I'm following a single round hole through a solid film 20 nm thick, from a pinprick outwards. The model counts only surface energies, with round trial values: 1.0 J/m² for the film's surface, 1.2 for bare substrate and 0.7 for the interface between film and substrate. The hole's wall stays vertical, and the removed material spreads out over a very wide film. The energy curve has just come out.

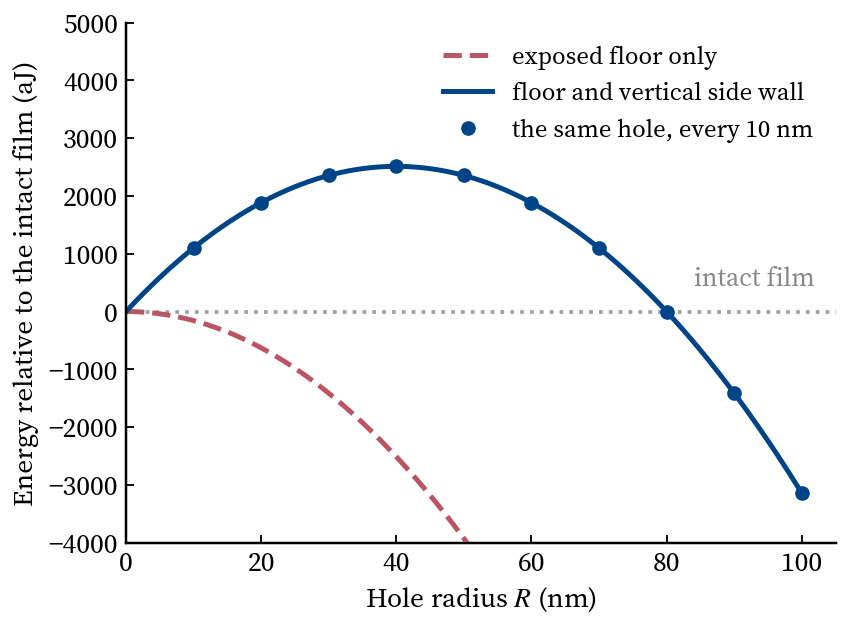

The hole has to climb first. What catches my eye is where the solid curve turns over, compared with where it comes back down to the dotted line. The second radius is twice the first. So there is a whole range of sizes in which the hole costs more energy than the intact film, and yet gains by getting wider.

Why a factor of two? My guess is that each extra nanometre of radius costs the same amount of new wall, while the ring of floor it uncovers keeps getting longer.

Wall first. It is the vertical gap between the two curves. At 20 nm I read about 1900 above zero and 600 below, so 2500 aJ in all, or 125 aJ per nanometre of radius. At 40 nm the gap has doubled, so the price per nanometre is indeed steady.

Now the floor. Uncovering it removes film surface and interface (1.0 + 0.7) and leaves bare substrate (1.2), a gain of 0.5 J/m², which is 0.5 aJ per nm². A ring 1 nm wide at radius $R$ (in nm) has an area of about $2\pi R$ nm², so it returns about $3.14R$ aJ.

The next step breaks even when

$$3.14R = 125,\qquad R \approx 40\ \text{nm}.$$

That is where the solid curve has its top. ✓

For the whole journey to break even, the total floor gain must repay the total wall:

$$1.57R^2 = 125R,\qquad R \approx 80\ \text{nm}.$$

There's the two. The ring gain grows steadily from zero, so its average over the journey is half its latest value. The total still carries the early, losing steps; the next step doesn't.

So put my hole at 60 nm. It sits well above the dotted line, but its next nanometre returns about 188 aJ and costs 125. It widens. Now find the dot at the same height on the left flank: a hole with exactly the same energy, and it closes. The slope decides a hole's fate, not the height.

One caution before I use that top as a threshold: it belongs to the vertical wall. With a straight wall sloping at 60°, the contact angle for these energies, the turning point drops to a radius of 23 nm at the substrate. A hole 30 nm wide in radius there would grow, while the one on my curve shrinks.